# Kinks, free energy and stiffness of a step on a hot wafer surface

A step on a vicinal wafer surface gains entropy by forming kinks. That entropy lowers the free energy of the step, and the kinks make the step wander. Two derivations follow for one step of a model semiconductor surface with a square surface lattice.

## Model and conventions

The step runs on average along $y$, a close-packed direction. It consists of $N$ links of length $a_\parallel$, so $|y| = N a_\parallel$. Between links it may jump sideways, along $x$, by $n_j a_\perp$, where $n_j$ is any integer. The energy is

$$E = N E_0 + \varepsilon\sum_{j=1}^{N}|n_j| ,$$

with $E_0$ the energy of a straight link and $\varepsilon>0$ the energy per unit of kink depth. Both are taken as independent of temperature. The jumps are independent, and the step does not interact with other steps. Write

$$K=\frac{\varepsilon}{kT},\qquad q=e^{-K},\qquad \beta(0)=\frac{E_0}{a_\parallel}.$$

**Quantities sought.** Let $\beta(T)$ be the free energy per length of the untilted step, and let $b^2=a_\perp^2\langle n^2\rangle$ be the mean square jump per link. If the mean direction is turned by an angle $\theta$, the free energy per true length becomes $\beta(\theta,T)$. The stiffness is

$$\tilde\beta=\left[\beta+\frac{\partial^2\beta}{\partial\theta^2}\right]_{\theta=0}.$$

**Stiffness from a tilted step.** Fix the total displacement $\sum_j n_j=m$, and let $\nu=m/N$. The slope is $s=\tan\theta=\nu a_\perp/a_\parallel$. Let $W_N(m)$ be the sum of $e^{-K\sum|n_j|}$ over all configurations with this $m$, and define

$$\varphi(\nu)=-\lim_{N\to\infty}\frac{1}{N}\ln W_N(m).$$

The free energy per length projected on $y$ is then

$$f(s)=\beta(0)+\frac{kT}{a_\parallel}\,\varphi(\nu).$$

The true length exceeds the projected one by the factor $\sqrt{1+s^2}$, so $f(s)=\sqrt{1+s^2}\,\beta(\arctan s,T)$. By mirror symmetry there is no term linear in $s$, and expansion gives $f''(0)=\tilde\beta$. Since $\nu=s a_\parallel/a_\perp$,

$$\beta(T)=\beta(0)+\frac{kT}{a_\parallel}\varphi(0),\qquad \tilde\beta=\frac{kT\,a_\parallel}{a_\perp^2}\,\varphi''(0).$$

Each route must therefore supply $\varphi(0)$, $\varphi''(0)$ and the mean square displacement.

## Route 1: one link in a tilting field

Give each jump an extra weight $e^{hn}$ with $|h|<K$. Two geometric series yield the sum for one link:

$$z(h)=\sum_{n=-\infty}^{\infty}e^{-K|n|+hn}=\frac{1-q^2}{1-2q\cosh h+q^2}=\frac{\sinh K}{\cosh K-\cosh h}.$$

**Kink statistics.** At $h=0$ the sum is $z(0)=\coth(K/2)$, so

$$P(n)=\tanh\!\left(\frac K2\right)e^{-K|n|}.$$

The fraction of links with a kink is $1-\tanh(K/2)$. The mean jump is zero, and its variance is the second derivative of $\ln z$:

$$\langle n^2\rangle=\left.\frac{d^2\ln z}{dh^2}\right|_{0}=\frac{1}{\cosh K-1}=\frac{1}{2\sinh^2(K/2)}.$$

**Wandering.** Variances of independent jumps add. With one end fixed and the other free,

$$\langle[x(y)-x(0)]^2\rangle=N b^2=\frac{b^2|y|}{a_\parallel}.$$

**Free energy and stiffness.** Summing over all displacements gives

$$\sum_m e^{hm}W_N(m)=z(h)^N .$$

For large $N$ the largest term sets the logarithm per link, hence $\ln z(h)=\max_\nu[h\nu-\varphi(\nu)]$. The weights $e^{-K|n|}$ are log-concave, and convolution preserves this property, so $\varphi$ is convex. The Legendre transform can then be inverted:

$$\varphi(\nu)=h\nu-\ln z(h),\qquad \nu=\frac{d\ln z}{dh}.$$

Differentiation gives $\varphi'(\nu)=h$ and $\varphi''(\nu)=1/(d^2\ln z/dh^2)$. Zero tilt corresponds to $h=0$, so

$$\varphi(0)=-\ln\coth\frac K2,\qquad \varphi''(0)=2\sinh^2\frac K2 .$$

## Route 2: counting two gases of kink units

This route uses neither a field nor a Legendre transform. It splits each jump into $u$ units up and $v$ units down, with $n=u-v$ and $u,v\ge0$. Summing over the pairs that cancel gives

$$q^{|n|}=(1-q^2)\sum_{u-v=n}q^{\,u+v}.$$

The units are counting variables; a cancelling pair is no physical kink. There are $\binom{N+U-1}{U}$ ways to distribute $U$ identical units over $N$ links. With $U$ units up and $V$ down in total,

$$W_N(m)=(1-q^2)^N\sum_{U-V=m}\binom{N+U-1}{U}\binom{N+V-1}{V}q^{\,U+V}.$$

**Free energy.** Set $U/N=w+\nu/2$ and $V/N=w-\nu/2$. Stirling's formula turns the logarithm of each binomial, per link, into

$$\sigma(\rho)=(1+\rho)\ln(1+\rho)-\rho\ln\rho ,$$

where $\rho$ is the density of units. The largest term then gives

$$\varphi(\nu)=\min_w\left[-\ln(1-q^2)+2Kw-\sigma\!\left(w+\tfrac{\nu}{2}\right)-\sigma\!\left(w-\tfrac{\nu}{2}\right)\right].$$

At $\nu=0$ the minimum requires $\ln[(1+w)/w]=K$, so

$$w_0=\frac{1}{e^K-1},\qquad \sigma(w_0)=Kw_0-\ln(1-q).$$

Insertion yields

$$\varphi(0)=-\ln(1-q^2)+2\ln(1-q)=-\ln\frac{1+q}{1-q}=-\ln\coth\frac K2 .$$

**Stiffness.** The bracket is even in $\nu$, so the minimising $w$ shifts only at order $\nu^2$. Because the bracket is stationary in $w$, this shift does not affect the second derivative at $\nu=0$. With $\sigma''(\rho)=-1/[\rho(1+\rho)]$,

$$\varphi''(0)=-\frac{\sigma''(w_0)}{2}=\frac{1}{2w_0(1+w_0)}=\frac{(1-q)^2}{2q}=2\sinh^2\frac K2 .$$

**Wandering.** With a free end, $U$ and $V$ are independent. Each has the weight $\binom{N+U-1}{U}q^U$, whose sum is $(1-q)^{-N}$. Applying $q\,d/dq$ twice to the logarithm of this sum gives the variance $Nq/(1-q)^2$. The means of $U$ and $V$ are equal, so

$$\langle m^2\rangle=\frac{2Nq}{(1-q)^2}=\frac{N}{2\sinh^2(K/2)} .$$

Multiplication by $a_\perp^2$ gives $Nb^2$ again.

## Result

Both routes lead to

$$b^2=\frac{a_\perp^2}{2\sinh^2(\varepsilon/2kT)},\qquad \tilde\beta=\frac{kT\,a_\parallel}{b^2},$$

$$\beta(T)=\beta(0)-\frac{kT}{a_\parallel}\ln\coth\frac{\varepsilon}{2kT},\qquad \langle[x(y)-x(0)]^2\rangle=\frac{kT\,|y|}{\tilde\beta}.$$

For $kT\ll\varepsilon$ the mean square jump tends to $2a_\perp^2e^{-\varepsilon/kT}$. For $kT\gg\varepsilon$ it tends to $2a_\perp^2(kT/\varepsilon)^2$.

## Worked example

Take a model surface with assumed values $a_\parallel=a_\perp=$ 0.4 nm and $\varepsilon=$ 0.15 eV. Assume also that an edge segment costs the same along both axes, so $E_0=\varepsilon$ and $\beta(0)=$ 0.375 eV/nm. The last column is the root mean square displacement over $|y|=$ 100 nm.

| $T$ (K) | Fraction of links with a kink | $b$ (nm) | $\beta(T)$ (eV/nm) | $\tilde\beta$ (eV/nm) | Displacement (nm) |
|---|---|---|---|---|---|
| 700 | 0.154 | 0.178 | 0.350 | 0.762 | 2.81 |
| 900 | 0.253 | 0.251 | 0.319 | 0.491 | 3.98 |
| 1100 | 0.341 | 0.323 | 0.276 | 0.364 | 5.10 |

From row to row the stiffness falls and the displacement grows.

Temperature $T$ is varied in the plot of stiffness and free energy per length, with $a_\parallel=a_\perp=$ 0.4 nm and $E_0=\varepsilon=$ 0.15 eV held fixed. The stiffness falls steeply at first and then more gently, but stays above the free energy over the whole range shown. The free energy starts close to $\beta(0)$ and drops ever faster as the step is heated.

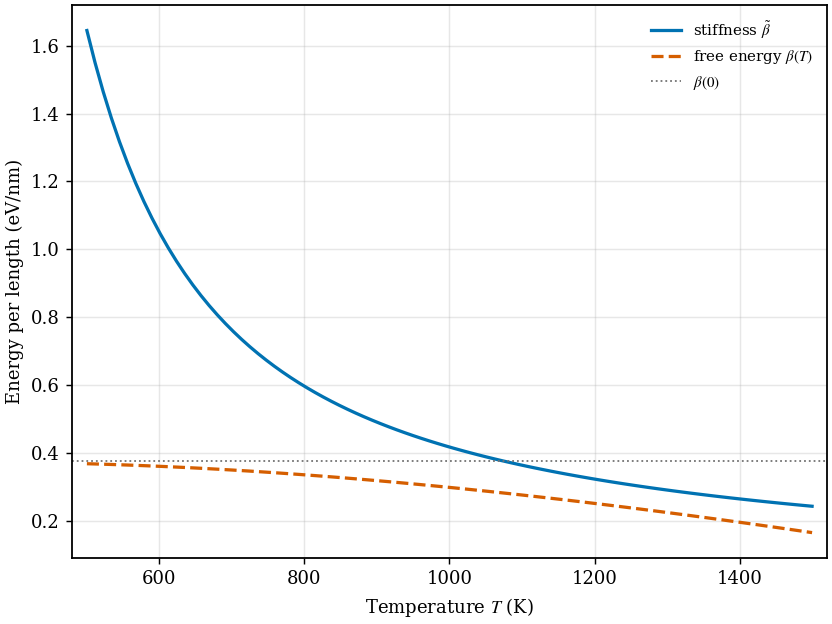

The result can also be inverted to obtain the kink energy from a measured displacement:

$$\varepsilon=2kT\,\operatorname{arsinh}\sqrt{\frac{a_\perp^2|y|}{2a_\parallel\langle[x(y)-x(0)]^2\rangle}} .$$

Suppose a step in equilibrium at 900 K on a surface with the same lattice spacings shows a root mean square displacement of 5 nm over 100 nm. Its kink energy in this model is 0.125 eV.

## What each route assumes

**Both routes** assume thermal equilibrium, an isolated step without overhangs, independent jumps of any integer depth, and an energy linear in $|n|$. The stiffness holds for the mean direction $\theta=0$. The free energy and stiffness are defined for $N\to\infty$, while the mean square displacement holds for every whole number of links.

**Route 1** uses the linear kink energy to evaluate $z(h)$. Its argument carries over to other symmetric, log-concave jump weights if $z(h)$ is finite around $h=0$; then $\tilde\beta=kTa_\parallel/b^2$ still holds with the new $b^2$.

**Route 2** uses the linear kink energy from its first step, because the split into independent up and down units rests on the geometric weights $q^{|n|}$. It needs Stirling's formula for the free energy and stiffness, but not for the mean square displacement.